# When the emission signal is smoothed: a lag inside the delay limit

**Student:** The delay limit for reactive sputtering looks too clean. A titanium target in argon and oxygen is held in its transition state by a feedback loop. The loop reads a titanium emission line and moves a piezo valve. Why should one delay describe all of that?

**Lecturer:** Let me state the premises. Let $x(t)$ be the small departure of the oxygen partial pressure from its set point, and let it follow a single unstable mode with growth rate $g>0$. The controller reads $x$ from the emission line and changes the oxygen flow in proportion, with the opposite sign. If the action arrives after a delay $T$, then

$$\frac{dx}{dt}=g\,x(t)-k\,x(t-T).$$

The gain $k$ has the unit of a rate and contains the calibration of the sensor and the valve. "Stable" means that every solution decays.

**Student:** And the limit follows from a trial exponential?

**Lecturer:** Yes. Put $x\propto e^{st}$, which gives $s-g+k e^{-sT}=0$. For $k\le g$ the left side is not positive at $s=0$ and tends to $+\infty$ along the positive real axis, so there is a real root $s\ge0$ and no stability. For $k>g$ the root at $T=0$ is $s=g-k<0$. As $T$ grows, stability is lost when a pair $s=\pm i\omega$ reaches the imaginary axis:

$$k\cos\omega T=g,\qquad k\sin\omega T=\omega .$$

Squaring and adding gives $\omega_0=\sqrt{k^2-g^2}$, and the first crossing is at

$$T_0=\frac{\arccos(g/k)}{\sqrt{k^2-g^2}} .$$

The loop is stable for $k>g$ and $T<T_0$. With $g/k=\cos\theta$ this reads $gT_0=\theta/\tan\theta<1$, so no proportional gain works if $gT\ge1$.

## Where the assumption enters

**Student:** Here is my objection. The term $x(t-T)$ is a perfect copy of the past. A filtered photodetector signal is not a copy. It is smeared.

**Lecturer:** That is the assumption to drop. It enters in the factor $e^{-sT}$, which has modulus 1 on the imaginary axis. The delay shifts a steady oscillation in time but does not weaken it. Now let a first-order filter with time constant $\tau$ smooth the reading, and call its output $m$:

$$\tau\frac{dm}{dt}=x(t-T)-m,\qquad \frac{dx}{dt}=g\,x-k\,m .$$

The valve still acts at once, apart from what is already counted in $T$. The exponential trial now gives

$$P(s)+k e^{-sT}=0,\qquad P(s)=(s-g)(1+\tau s).$$

**Student:** Then I want the crossing again, not an appeal to similarity.

**Lecturer:** Set $s=i\omega$ with $\omega>0$ and separate real and imaginary parts:

$$k\cos\omega T=g+\omega^2\tau,\qquad k\sin\omega T=\omega(1-g\tau).$$

The sum of squares fixes the frequency:

$$k^2=(\omega^2+g^2)(1+\omega^2\tau^2).$$

The right side rises with $\omega$ from $g^2$, so each $k>g$ has one crossing frequency. Take $g\tau<1$. Then the sine and cosine are both positive, and their ratio gives the smallest crossing delay:

$$T_\tau=\frac{\arctan(\omega/g)-\arctan(\omega\tau)}{\omega}.$$

**Student:** A crossing is not yet a stability limit. Roots could come back.

**Lecturer:** They can't. Differentiate the root equation with respect to $T$ and replace $ke^{-sT}$ by $-P$:

$$\left(\frac{ds}{dT}\right)^{-1}=-\frac{P'(s)}{s\,P(s)}-\frac{T}{s}.$$

On the imaginary axis the last term is imaginary, and the real part is

$$\frac{1}{g^2+\omega^2}+\frac{\tau^2}{1+\omega^2\tau^2}>0 .$$

A number and its reciprocal have real parts of the same sign, so every crossing goes to the right as $T$ grows. Nor can a root arrive from infinity on the right, because $|P(s)|\le k$ holds for any root with $\mathrm{Re}\,s\ge0$.

**Student:** And the starting point, $T=0$?

**Lecturer:** There the equation is $\tau s^2+(1-g\tau)s+(k-g)=0$. Both roots lie on the left if $g\tau<1$ and $k>g$. Under those two conditions the loop is stable for $T<T_\tau$ and not for $T\ge T_\tau$.

## The first correction

**Student:** Now expand. I expect some complicated function of the gain.

**Lecturer:** Hold $g$ and $k$ fixed and let $\tau$ be small. The frequency equation contains $\tau$ only as $\tau^2$, so $\omega=\omega_0+O(\tau^2)$. The first arctangent term therefore keeps its old value $T_0$ to first order. The second gives $\arctan(\omega\tau)/\omega=\tau+O(\tau^3)$. Hence

$$T_\tau=T_0-\tau+O(\tau^2).$$

The gain has dropped out of the first correction. A short lag uses up the delay budget second for second.

**Student:** So a lag is a delay, and you could have added $\tau$ to $T$ at the start.

**Lecturer:** To first order, yes. The next term separates them. From the frequency equation,

$$\omega=\omega_0-\tfrac12k^2\omega_0\tau^2+\dots$$

and the slope of the first arctangent term is

$$\frac{d}{d\omega}\left[\frac{\arctan(\omega/g)}{\omega}\right]_{\omega_0}=\frac{g/k^2-T_0}{\omega_0}.$$

Multiply the frequency shift by the slope:

$$T_\tau=T_0-\tau+\tfrac12\left(k^2T_0-g\right)\tau^2+O(\tau^3).$$

**Student:** Which sign does the bracket have?

**Lecturer:** Positive. Write the old limit as an integral:

$$T_0=\int_0^{1/g}\frac{dy}{1+\omega_0^2y^2}.$$

The integrand falls to $g^2/k^2$ at the upper end, so $T_0>g/k^2$. For small $\tau$ the lag thus costs less than an equal pure delay at the same gain. The filter weakens the oscillation as well as retarding it, and this lowers the crossing frequency.

**Student:** Does that help with the absolute ceiling, the one that no gain can pass?

**Lecturer:** No. The same integral form holds with the lag:

$$T_\tau=\int_\tau^{1/g}\frac{dy}{1+\omega^2y^2}.$$

It decreases as $\omega$ rises, and $\omega$ rises with $k$. Its upper bound is approached as $k\to g$ from above, where $\omega\to0$:

$$T_\tau<\frac1g-\tau .$$

So a stabilising proportional gain exists if and only if $g(T+\tau)<1$. Here the lag counts in full, without an expansion.

**Student:** You assumed $g\tau<1$. What if the filter is slower than that?

**Lecturer:** Then, for $k>g$, the two roots at $T=0$ have a sum $(g\tau-1)/\tau\ge0$ and a positive product, so neither lies on the left. Crossings go to the right, so added delay can't rescue the loop. The criterion covers this case too.

## The size in a titanium–oxygen loop

**Student:** Give me numbers for the titanium loop.

**Lecturer:** They belong to a model of such a loop, and every parameter is assumed:

| Assumed parameter | Value |
|---|---:|
| Growth rate $g$ | 5 s⁻¹ |
| Gain $k$ | 15 s⁻¹ |
| Pure delay $T$ | 75 ms |
| Emission filter constant $\tau$ | 20 ms |

Solve the frequency equation for $\omega$ and insert it in $T_\tau$. The expansion can be set beside the result:

| Delay limit at this gain | Value |
|---|---:|
| No lag, $T_0$ | 87.0 ms |
| First order, $T_0-\tau$ | 67.0 ms |
| Through second order | 70.0 ms |
| Full equation, $T_\tau$ | 70.1 ms |

The lag removes 16.9 ms, or 19.4 percent of the original limit.

**Student:** The assumed delay lies between the first and last rows.

**Lecturer:** So the correction changes the verdict. Without the filter lag the model loop is stable. With it, a pair of roots has crossed to the right, and the set point is lost in a growing oscillation. At the limit itself the oscillation has the frequency $\omega/2\pi$ = 2.16 Hz.

**Student:** Then I turn the gain up to fight the instability.

**Lecturer:** You turn it down. At fixed $\tau$, $T_\tau$ falls as $k$ rises, so a given delay sets an upper gain. Solve $T_\tau=T$ for $\omega$ and then compute $k$ from the frequency equation. Without the lag, the stable gains run from 5 to 17.9 s⁻¹. With it, they run from 5 to 14.0 s⁻¹. Both end points are excluded. The assumed gain lies inside the first interval and outside the second.

Which gains does a given delay leave stable? The plot shows the delay limit against the gain for $g$ = 5 s⁻¹, without the lag and with $\tau$ = 20 ms; in each case the loop is stable below the curve. The horizontal line of the assumed delay meets each curve at the upper gain, and it crosses the line of the assumed gain between the two curves, where only the loop without the lag is stable.

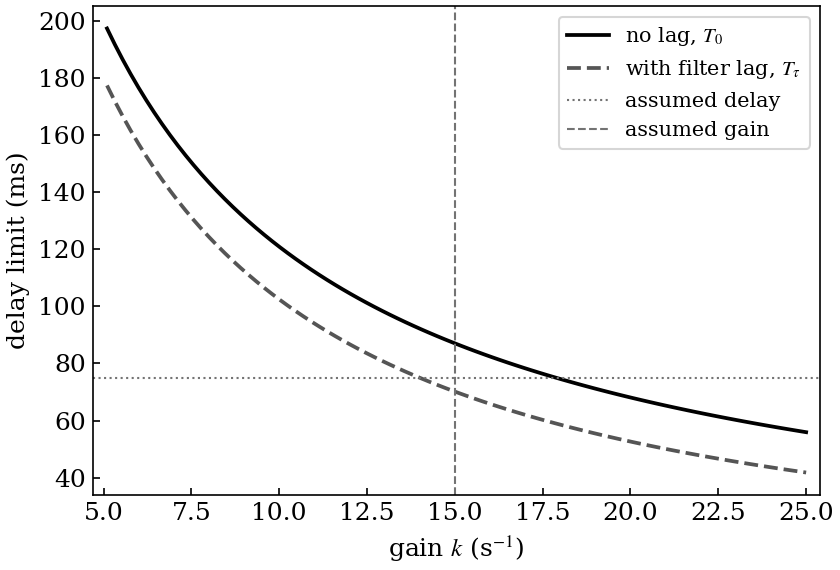

**Student:** Is any gain left if the delay gets longer?

**Lecturer:** Use the ceiling. The filter lowers it from 200 ms to 180 ms. For the assumed delay, $g(T+\tau)$ = 0.475, which is below 1, so a lower gain can restore stability.

**Student:** One last complaint. You let the piezo valve act at once. "Fast" is not "instant".

**Lecturer:** Give the valve its own first-order lag $\tau_v$. The crossing conditions become

$$k^2=(\omega^2+g^2)(1+\omega^2\tau^2)(1+\omega^2\tau_v^2),$$

$$\omega T=\arctan(\omega/g)-\arctan(\omega\tau)-\arctan(\omega\tau_v).$$

The frequency again changes only at second order in the lags, so the first correction is $-(\tau+\tau_v)$. For an assumed valve lag of 2 ms, the full conditions move the crossing from 70.1 ms to 68.2 ms.

**Student:** So I should add up the short lags before I trust the delay formula.

**Lecturer:** Yes: to first order, compare $T+\tau+\tau_v$ with $T_0$. When the margin is smaller than the second-order term, solve the two crossing conditions instead.